\section*{Steady threading density in a graded buffer: a cell with two threads}

\subsection*{What I want to show}

A film is graded in composition while it grows. Its misfit to the wafer rises with thickness, and threading dislocations glide sideways and lay down the misfit dislocations that relieve it. If relief keeps pace with grading, the threading density should be
\begin{equation}
\rho=\frac{2R_g f'\,e^{U/kT}}{b_{\rm eff}\,B\,\sigma^{m}} .
\label{general}
\end{equation}
Here $R_g$ is the growth rate, $f'$ the misfit added per unit thickness, $b_{\rm eff}$ the edge component of the Burgers vector that lies in the interface and relieves misfit, and $\sigma$ the film stress in the steady state. A thread glides along the interface at the speed
\begin{equation}
v=B\sigma^{m}e^{-U/kT},\qquad m>0 .
\label{speed}
\end{equation}
I count every thread that reaches the surface, so a half-loop counts as two. Misfit, strain and stress are magnitudes. The geometrical factor between film stress and resolved shear stress is contained in $B$.

I look for the smallest system in which (\ref{general}) holds as an identity, and in which I can also follow how the steady state is reached.

\subsection*{The cell}

I take a square cell of side $L$ in the plane of the film, repeated periodically along $x$ and $y$. It holds two threads:
\begin{itemize}
\item Thread 1 glides along $x$. It leaves a misfit line along $x$ whose edge component points along $y$, so it relieves the strain along $y$.
\item Thread 2 glides along $y$. It leaves a line along $y$ and relieves the strain along $x$.
\end{itemize}

The further premises of the model are these. The wafer is rigid, so it fixes the in-plane size of the film. Each line is laid at a fixed depth below the growing surface, so all lines lie beneath the surface layer, and I follow the strain of that layer. I keep the two normal strains, averaged over the cell, and drop shear and rotation. Threads are neither created nor lost. Line tension and the forces between dislocations are left out, so the whole film stress drives the glide. Line length means length projected on the interface.

Two threads on an area $L^2$ give
\begin{equation}
\rho=\frac{2}{L^{2}} .
\label{rhoL}
\end{equation}

When thread 1 has travelled a distance $\ell\le L$, the two sides of its line are displaced by $b_{\rm eff}$ along $y$ over the fraction $\ell/L$ of the cell's width. The mean displacement is $b_{\rm eff}\ell/L$. Divided by the cell length $L$ along $y$, it gives the plastic strain
\begin{equation}
\delta_{yy}=\frac{b_{\rm eff}\,\ell}{L^{2}} .
\end{equation}
Thread 2 does the same for $\delta_{xx}$. With equal speeds the plastic strain rate is the matrix
\begin{equation}
\dot\delta=\frac{b_{\rm eff}v}{L^{2}}
\left[\begin{pmatrix}0&0\\0&1\end{pmatrix}+\begin{pmatrix}1&0\\0&0\end{pmatrix}\right]
=\frac{b_{\rm eff}\,\rho\,v}{2}\begin{pmatrix}1&0\\0&1\end{pmatrix}.
\label{rate}
\end{equation}
This is where the 2 in (\ref{general}) comes from: each in-plane direction is served by half of the threads.

The matrix also shows why I cannot use a smaller cell. With one thread, one of the two diagonal entries is zero. The elastic strain in that direction then grows as $f'R_gt$ without bound, and there is no steady state. Two is the smallest number of threads that works.

\subsection*{Steady state}

The surface layer has misfit $f'R_gt$ at time $t$, of which the lines have taken up $\delta$. What remains is the elastic strain $\varepsilon=f'R_gt-\delta$, the same along $x$ and $y$ because both threads start alike and feel the same stress. Its rate is
\begin{equation}
\dot\varepsilon=R_gf'-\frac{b_{\rm eff}v}{L^{2}} .
\label{balance}
\end{equation}
Glide keeps pace with grading when $\dot\varepsilon=0$, that is, when
\begin{equation}
L^{2}=\frac{b_{\rm eff}v}{R_gf'} .
\label{side}
\end{equation}
I put this into (\ref{rhoL}) and insert the speed (\ref{speed}):
\begin{equation}
\rho=\frac{2}{L^2}=\frac{2R_gf'}{b_{\rm eff}v}
=\frac{2R_gf'e^{U/kT}}{b_{\rm eff}B\sigma^m}.
\end{equation}
This is (\ref{general}), with no approximation beyond the premises of the cell.

The same balance can be read off one passage. A thread crosses the cell in the time $L/v$, during which the film grows by
\begin{equation}
h_c=\frac{R_gL}{v}.
\end{equation}
The misfit added is $f'h_c$, and one finished line relieves $b_{\rm eff}/L$. Setting the two equal gives (\ref{side}) again.

\subsection*{Comparison with the general argument}

For a large film I do not need a cell. In the steady state the plastic strain must increase by $f'$ per unit thickness. A cut through the buffer normal to one family of lines must therefore show
\begin{equation}
n=\frac{f'}{b_{\rm eff}}
\label{nye}
\end{equation}
lines per unit area of the cut. This number contains neither temperature nor speed. With two families, the line length per unit volume is $2f'/b_{\rm eff}$. Growth at the rate $R_g$ demands new length $2R_gf'/b_{\rm eff}$ per unit film area and time, and the threads supply $\rho v$. Equating demand and supply gives $\rho=2R_gf'/(b_{\rm eff}v)$.

In the cell, the lines of one family are spaced by $L$ sideways and by $h_c$ in height, so $n=1/(Lh_c)$. By (\ref{side}) this equals $f'/b_{\rm eff}$. The cell thus meets both halves of the general argument: the geometry (\ref{nye}) and the supply of line.

I can also test what happens when the families are unequal. Let $n_1$ threads glide along $x$ and $n_2$ along $y$ in the same cell, with speeds $v_1$ and $v_2$. A steady state in both directions needs
\begin{equation}
n_1v_1=n_2v_2=\frac{R_gf'L^2}{b_{\rm eff}} .
\end{equation}
The mean speed over all threads is $\bar v=(n_1v_1+n_2v_2)/(n_1+n_2)$, and hence
\begin{equation}
\rho=\frac{n_1+n_2}{L^2}=\frac{2R_gf'}{b_{\rm eff}\bar v}.
\end{equation}
The factor 2 survives, with the mean speed in place of $v$. The single stress in (\ref{general}) does not: if each family follows (\ref{speed}) in its own stress, then $\sigma_1/\sigma_2=(n_2/n_1)^{1/m}$. So (\ref{general}) with one $\sigma$ carries the premise of equal families.

\subsection*{Numbers}

I take a model SiGe buffer graded at 10 percent Ge per micrometre at 800 $^\circ$C, grown at 1 nm/s. The material parameters are assumed, so the results belong to the model:
\begin{itemize}
\item misfit per unit Ge fraction, taken as linear in composition: 4 percent (assumed);
\item $b_{\rm eff}=0.2$ nm (assumed);
\item $U=2.2$ eV, $m=1$ and $B=0.02$ m/(s Pa) (assumed);
\item steady film stress $\sigma=0.02$ GPa (assumed);
\item biaxial modulus $Y=180$ GPa (assumed), needed below for the approach to the steady state.
\end{itemize}

The misfit gradient is $f'=0.400$ percent per micrometre, and $U/kT=23.8$. The threads glide at $18.6$ $\mu$m/s. From (\ref{general}),
\begin{equation}
\rho=2.15 \times 10^{5}\ {\rm cm^{-2}} .
\end{equation}

For the cell, I solve the balance (\ref{balance}) with $\dot\varepsilon=0$ numerically for its side and find $L=30.5$ $\mu$m. Then $2/L^2$ reproduces the density above. One crossing takes 1.64 s, while the film grows by $h_c=1.64$ nm. A cut through the buffer shows $20$ lines of one family per square micrometre, both from $f'/b_{\rm eff}$ and from $1/(Lh_c)$.

\subsection*{How the cell reaches the steady state}

So far I have assumed that glide keeps pace. The cell lets me derive when it does. I fix $L$, so the density is fixed, and let the stress find its own value through $\sigma=Y\varepsilon$. The thickness $h=R_gt$ replaces time. Let $\varepsilon_s$ be the strain at which (\ref{balance}) vanishes. Since $v\propto\varepsilon^m$,
\begin{equation}
\frac{d\varepsilon}{dh}=f'\left[1-\left(\frac{\varepsilon}{\varepsilon_s}\right)^{m}\right].
\end{equation}
With $u=\varepsilon/\varepsilon_s$ and $s=h/\lambda$, where
\begin{equation}
\lambda=\frac{\varepsilon_s}{f'}=\frac{\sigma_s}{Yf'},\qquad \sigma_s=Y\varepsilon_s ,
\end{equation}
all parameters except $m$ drop out:
\begin{equation}
\frac{du}{ds}=1-u^m,\qquad u(0)=0 .
\label{scaled}
\end{equation}
The right-hand side is positive for $0\le u<1$ and negative for $u>1$, so $u$ climbs to 1 from below. Near $u=1$ its slope is $-m$, and a small deviation decays as $e^{-ms}$. The steady state is stable for every $m>0$.

Two exponents give simple closed forms:
\begin{equation}
u=1-e^{-s}\quad(m=1),\qquad u=\tanh s\quad(m=2).
\label{closed}
\end{equation}

Now suppose I measured the stress at a finite thickness and put it into (\ref{general}). I would obtain an apparent density
\begin{equation}
\rho_{\rm app}(h)=\frac{2R_gf'}{b_{\rm eff}v(h)}=\frac{\rho}{u^{m}} ,
\end{equation}
where $\rho=2/L^2$ is the true density of the cell. Because $u<1$ at every finite thickness, the apparent density is too high, and it falls to the true one as $h/\lambda$ grows. The factor $u^m$ is also the rate of relief divided by the rate of grading. The condition ``glide keeps pace'' therefore has a precise meaning here: $u^m$ has come close enough to 1 for the accuracy I want.

For the assumed parameters, $\varepsilon_s=0.0111$ percent and $\lambda=27.8$ nm, which is the growth during 17.0 crossings. For $m=2$ I choose another prefactor $B$, such that the speed at $\sigma_s$ is unchanged. Then $\rho$, $L$ and $\lambda$ stay the same, and the two exponents can be compared directly:

\begin{center}
\begin{tabular}{ccc}
$h$ (nm) & $\rho_{\rm app}/\rho$, $m=1$ & $\rho_{\rm app}/\rho$, $m=2$\\
\hline
10 & 3.308 & 8.391\\
30 & 1.514 & 1.589\\
100 & 1.028 & 1.003\\
300 & 1.000 & 1.000
\end{tabular}
\end{center}

The columns change order once. Setting $1-e^{-s}=\tanh^2s$ and writing $q=e^{-s}$, I can divide out the factors $q$ and $1-q$, which vanish at $s=\infty$ and $s=0$. What remains is
\begin{equation}
q^3+q^2+3q-1=0 .
\label{cubic}
\end{equation}
For $q>0$ the left-hand side rises steadily, from $-1$ at $q=0$ to 4 at $q=1$, so there is one root between them. It lies at $h=33.9$ nm. Below this thickness the steeper law $m=2$ gives the larger error, because its threads are slower at low stress. Above it $m=2$ gives the smaller error, because its deviation decays faster.

How thick must the film grow before glide keeps pace with grading? The plot shows $u^m=\rho/\rho_{\rm app}$ against thickness for both exponents, with the cell side $L$ and $\lambda=27.8$ nm held fixed. Both curves climb from zero towards 1; the one for $m=2$ starts lower, overtakes the other at 33.9 nm and then stays closer to the steady state.

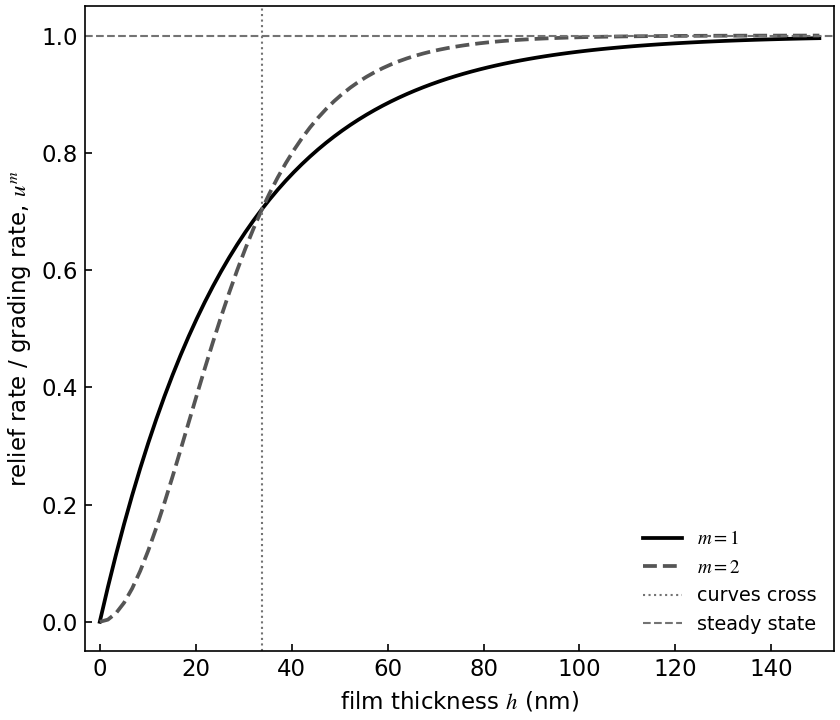

\subsection*{Keeping pace is not full relief}

Equal rates leave a constant elastic strain behind. For $m=1$ the plastic strain at thickness $h$ follows by integrating the relief rate:
\begin{equation}
\delta(h)=f'\int_0^h\left(1-e^{-h'/\lambda}\right)dh'
=f'h-\varepsilon_s\left(1-e^{-h/\lambda}\right).
\label{plastic}
\end{equation}
At 300 nm the lines have relieved 90.7 percent of the surface misfit. The unrelieved strain tends to $\varepsilon_s$, while the misfit keeps growing. The relieved share therefore tends to 1, although the stress does not tend to zero. It must not: at zero stress (\ref{speed}) gives no glide, and the next increment of misfit would stay unrelieved.

\subsection*{Two ways to read the balance}

Equation (\ref{general}) is one relation between $\rho$ and $\sigma$. It does not fix both, and the cell makes the choice visible.

\emph{Stress held fixed.} I adjust $L$ so that the steady stress keeps its value. Then $\rho$ is proportional to $R_gf'$ and to $e^{U/kT}$. Raising the temperature by 50 K, with $B$, $U$ and $\sigma$ unchanged, divides the required density by
\begin{equation}
\exp\left[\frac{U}{k}\left(\frac1T-\frac1{T+\Delta T}\right)\right]=2.88 .
\label{hot}
\end{equation}

\emph{Density held fixed.} I keep the two threads and the side $L$. Solving (\ref{general}) for the stress gives
\begin{equation}
\sigma_s=\left[\frac{2R_gf'e^{U/kT}}{b_{\rm eff}B\rho}\right]^{1/m}.
\end{equation}
The hotter film now has the same number of threads and a lower stress. For $m=1$ the stress is divided by the factor in (\ref{hot}), and for $m=2$ by its square root. Doubling the growth rate at fixed density doubles the stress for $m=1$; at fixed stress it doubles the density.

So a statement that hotter growth lowers the threading density needs a second condition on the stress, for example that it is held fixed. In the cell with a fixed number of threads, the same change of temperature appears entirely as a change of stress.

\subsection*{What I keep from this}

Two threads on perpendicular paths carry the full content of (\ref{general}). The factor 2 is the number of in-plane directions that must be relieved. The ratio $f'/b_{\rm eff}$ is a count of lines in a cut, $R_g$ sets how fast new lines are needed, and $v$ how fast one thread supplies them. The relation holds once the film has grown through enough lengths $\lambda=\sigma_s/(Yf')$ for $u^m$ to be close to 1, with equal families and a constant number of threads.